Dear colleague,

A gate-referred noise spectrum falling as $1/f$ follows from electrons tunnelling between your MoS$_2$ channel and traps in the SiO$_2$ beneath it, if the traps are spread uniformly in depth and energy. Below I derive the law with its prefactor, so that a measured spectrum can be turned into a trap density.

## Premises and conventions

The oxide fills $0<x<t_{ox}$, with the channel at $x=0$ and the gate at $x=t_{ox}$. The gated area is $A$, the oxide permittivity is $\varepsilon$, and $C_{ox}=\varepsilon/t_{ox}$ is the capacitance per area. The elementary charge is $q>0$, and $\omega=2\pi f$. Spectra are one-sided: the integral of $S(f)$ over $0<f<\infty$ is the variance.

1. Each trap holds zero or one electron, and the traps switch independently.
2. The channel is in thermal equilibrium at temperature $T$, with one Fermi level $\mu$ along its length.
3. Traps lie at depths $0<x<d$, with $d<t_{ox}$, and at energies $|E-\mu|<w$. Their mean density per volume and energy is a constant $N_t$. Spectra are averaged over devices that differ in the random placement of their traps.
4. The sum of a trap's capture and emission rates depends on its depth alone.
5. The barrier is rectangular, with the same height $\varphi$ above the electron energy for all traps and the same effective mass $m^*$. The tunnelling rate is proportional to the squared channel wave function at the trap.
6. Trapped charge enters the electrostatics through its average over the area $A$, and the displacement field on the far side of the channel is zero.

## Step 1: one trap

Let $c$ be the capture rate of an empty trap and $e$ the emission rate of a filled one. The probability $P(s)$ that the trap is filled at time $s$ obeys

$$\frac{dP}{ds}=c(1-P)-eP=-\frac{P-p}{\tau},\qquad \frac1\tau=c+e,\qquad p=\frac{c}{c+e}.$$

If the trap is filled at $s=0$, then $P(s)=p+(1-p)e^{-s/\tau}$. The occupancy $n$ takes the values 0 and 1, so $\langle n(0)n(s)\rangle=p\,P(s)$. Subtracting $p^2$ gives the autocovariance

$$K(s)=p(1-p)\,e^{-|s|/\tau}.$$

The Wiener–Khinchin theorem for a stationary process, in the one-sided convention, then gives

$$S_1(f)=4\int_0^\infty K(s)\cos(\omega s)\,ds=4p(1-p)\frac{\tau}{1+\omega^2\tau^2}.$$

Its integral over positive $f$ is $p(1-p)$, the variance of a quantity that is 1 with probability $p$ and 0 otherwise. This fixes the factor 4.

## Step 2: sum over energy

Detailed balance requires $c/e=\exp[-(E-\mu)/kT]$, where any degeneracy factor of the trap is absorbed in $E$. Hence

$$p(E)=\frac{1}{1+e^{(E-\mu)/kT}},\qquad p(1-p)=-kT\,\frac{dp}{dE}.$$

By premise 4, $\tau$ does not vary with energy, so the energy integral acts on $p(1-p)$ alone:

$$\int_{\mu-w}^{\mu+w}p(1-p)\,dE=kT\,[p(\mu-w)-p(\mu+w)]=kT\tanh\frac{w}{2kT}.$$

For $w\gg kT$ this becomes $kT$. Traps far above $\mu$ stay empty and traps far below it stay filled, so both have a vanishing variance.

## Step 3: the tunnelling length

Inside the barrier, with energies counted from that of the electron, the wave function satisfies

$$-\frac{\hbar^2}{2m^*}\frac{d^2\psi}{dx^2}+\varphi\,\psi=0.$$

The solution that decays into the oxide is $\psi\propto e^{-\kappa x}$ with $\kappa=\sqrt{2m^*\varphi}/\hbar$. The rate follows $|\psi|^2\propto e^{-2\kappa x}$, and $\tau$ is the inverse rate, so

$$\tau(x)=\tau_0\,e^{x/\lambda},\qquad \lambda=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m^*\varphi}}.$$

The 2 in front of the root comes from squaring the wave function. The time $\tau_0$ belongs to a trap at the interface, and $\tau_{max}=\tau_0e^{d/\lambda}$ belongs to the deepest trap.

## Step 4: sum over depth

Spectra of independent traps add. A slice $dx\,dE$ contains on average $A N_t\,dx\,dE$ traps, so the number $N$ of trapped electrons has the spectrum

$$S_N(f)=4AN_t\,kT\tanh\frac{w}{2kT}\int_0^d\frac{\tau(x)}{1+\omega^2\tau(x)^2}\,dx.$$

From $\tau=\tau_0e^{x/\lambda}$ follows $dx=\lambda\,d\tau/\tau$. The factor $\tau$ in the numerator cancels:

$$\int_0^d\frac{\tau}{1+\omega^2\tau^2}\,dx=\lambda\int_{\tau_0}^{\tau_{max}}\frac{d\tau}{1+\omega^2\tau^2}=\frac{\lambda}{\omega}\left[\arctan(\omega\tau_{max})-\arctan(\omega\tau_0)\right].$$

With $\omega=2\pi f$ this becomes

$$S_N(f)=\frac{A\,kT\,N_t\lambda}{f}\,\tanh\!\left(\frac{w}{2kT}\right)B(\omega),\qquad B=\frac2\pi\left[\arctan(\omega\tau_{max})-\arctan(\omega\tau_0)\right].$$

For positive $z$, $\arctan z=\pi/2-\arctan(1/z)$ and $\arctan z<z$. Therefore

$$0<1-B<\frac2\pi\left(\frac{1}{\omega\tau_{max}}+\omega\tau_0\right).$$

When $1/\tau_{max}\ll\omega\ll1/\tau_0$ and $w\gg kT$, both correction factors tend to 1, and

$$\boxed{S_N(f)=\frac{A\,kT\,N_t\,\lambda}{f}}$$

Outside this band the same arctangents give different slopes. As $\omega\to0$ the bracket divided by $\omega$ tends to $\tau_{max}-\tau_0$, so the spectrum becomes flat. As $\omega\to\infty$ the bracket tends to $(1/\tau_0-1/\tau_{max})/\omega$, so the spectrum falls as $1/f^2$.

## Which traps you hear at a given frequency

Define the depth $x_f=\lambda\ln[1/(\omega\tau_0)]$, at which $\omega\tau=1$. The integrand of Step 4 can then be written as

$$\frac{\tau}{1+\omega^2\tau^2}=\frac{1}{2\omega\cosh[(x-x_f)/\lambda]}.$$

This is a peak centred at $x_f$, with full width at half height $2\lambda\ln(2+\sqrt3)$. Changing the frequency moves the peak without changing its width, while its height varies as $1/\omega$. Its area is $\pi\lambda/(2\omega)$, which multiplied by $4AN_tkT$ returns the boxed law. The $1/f$ dependence is therefore the height of a peak that slides through a uniform trap distribution.

## Step 5: from trapped electrons to gate voltage

Let the channel carry the charge $\sigma$ per area. Relative to an empty trap, a filled trap at depth $x$ adds the average sheet charge $-q/A$. By Gauss's law and premise 6, the displacement field towards the gate is $\sigma$ between channel and trap, and $\sigma-q/A$ between trap and gate. The potential of the gate relative to the channel is minus the integral of the field:

$$-\frac{1}{\varepsilon}\left[\sigma x+\left(\sigma-\frac qA\right)(t_{ox}-x)\right]=-\frac{\sigma}{C_{ox}}+\frac{q}{AC_{ox}}\left(1-\frac{x}{t_{ox}}\right).$$

Let the channel potential depend on $\sigma$ alone, and let the contact potentials be constant. To hold $\sigma$ fixed when the trap fills, the gate voltage must then rise by the last term. This rise is the equivalent gate-voltage fluctuation. Its spectrum for one trap is $S_1$ times the square of that term.

Since $0<x<d$, the squared depth factor lies between $(1-d/t_{ox})^2$ and 1. After summing over traps,

$$\left(1-\frac{d}{t_{ox}}\right)^2\frac{q^2S_N}{A^2C_{ox}^2}<S_{V_G}<\frac{q^2S_N}{A^2C_{ox}^2}.$$

For $d\ll t_{ox}$ the two bounds meet, and inserting the boxed $S_N$ yields

$$\boxed{S_{V_G}(f)=\frac{q^2\,kT\,N_t\,\lambda}{A\,C_{ox}^2\,f}}$$

One factor $A$ survives in the denominator: the number of traps grows as $A$, while the squared voltage step per electron falls as $1/A^2$.

If the drain current depends on gate voltage and traps through $\sigma$ alone, a small equivalent fluctuation $\delta V$ changes the current by $-g_m\,\delta V$, where $g_m$ is the transconductance. You then obtain $S_{V_G}=S_I/g_m^2$ from the measured current spectrum $S_I$, and the trap density from

$$N_t=\frac{A\,C_{ox}^2\,f\,S_{V_G}}{q^2\,kT\,\lambda}.$$

The interface time $\tau_0$ has dropped out of the law inside the band.

## Numerical illustration: a model MoS$_2$ transistor on SiO$_2$

Take a channel 5 µm wide and 1 µm long on 90 nm of oxide, at 300 K, and read the spectrum at 10 Hz. The remaining inputs are assumed parameters of the model, so the results describe the model device:

| Assumed parameter | Value |
|---|---|
| relative oxide permittivity $\varepsilon/\varepsilon_0$ | 3.9 |
| barrier $\varphi$ | 3 eV |
| mass ratio $m^*/m_e$ | 0.4 |
| interface time $\tau_0$ | 10⁻¹⁰ s |
| trap depth range $d$ | 2.5 nm |
| energy half-width $w$ | 0.25 eV |
| trap density $N_t$ | 10¹⁸ cm$^{-3}$ eV$^{-1}$ |

The tunnelling length is $\lambda=$ 0.0891 nm, which gives $\tau_{max}=$ 154 s. The band edges $1/(2\pi\tau_{max})$ and $1/(2\pi\tau_0)$ lie at 1.04 mHz and 1.59 GHz. The chosen frequency is more than a factor of 100 from either edge. The traps heard there are centred at $x_f=$ 1.68 nm, with a full width at half height of 0.235 nm.

The number spectrum is $S_N=$ 1.15 Hz$^{-1}$. With $C_{ox}=$ 3.84 × 10⁻⁴ F/m$^2$, one trapped electron at the interface corresponds to a gate-voltage step $q/(AC_{ox})=$ 83.5 µV. The boxed law gives

$$S_{V_G}=\frac{q^2\,kT\,N_t\,\lambda}{A\,C_{ox}^2\,f}$$

= 8.03 × 10⁻⁹ V$^2$/Hz.

Integrating numerically over energy and depth, with the finite trap ranges and the factor $(1-x/t_{ox})^2$ retained, gives 7.73 × 10⁻⁹ V$^2$/Hz, which is 0.963 times the value from the boxed law.

Frequency $f$ is varied across both band edges in the plot of $S_N$ for the model device, with $T=$ 300 K, $d=$ 2.5 nm, $\tau_0=$ 10⁻¹⁰ s and all other parameters held at the values above. Well between the edges, the full expression of Step 4 lies on the boxed law. Below the lower edge it flattens, and above the upper edge it steepens to $1/f^2$, so the boxed law overestimates the noise on both sides.

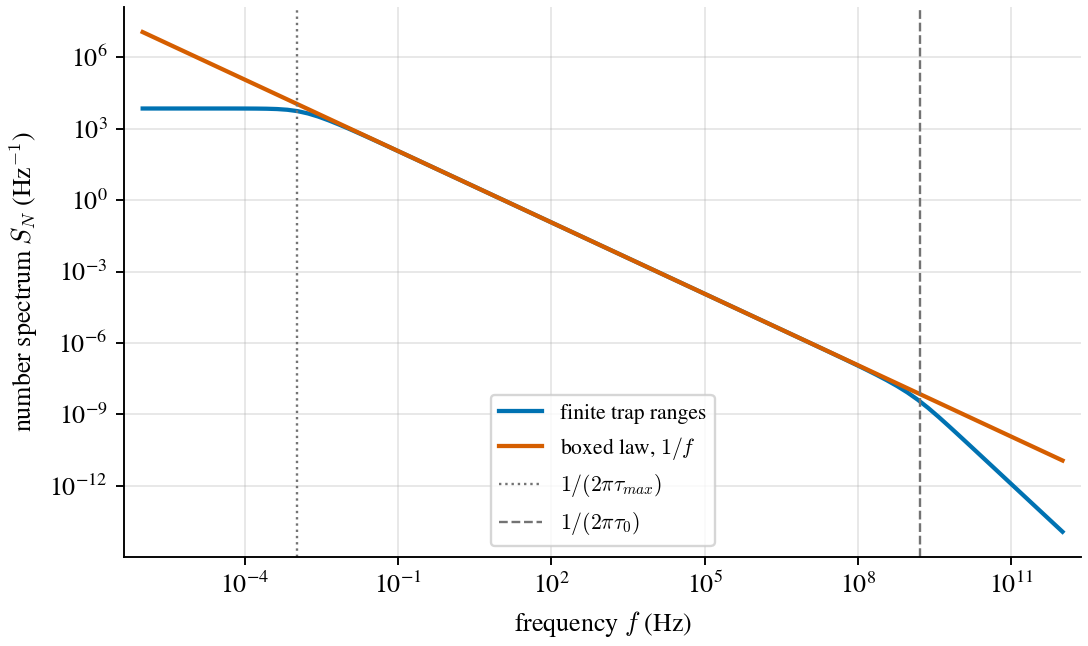

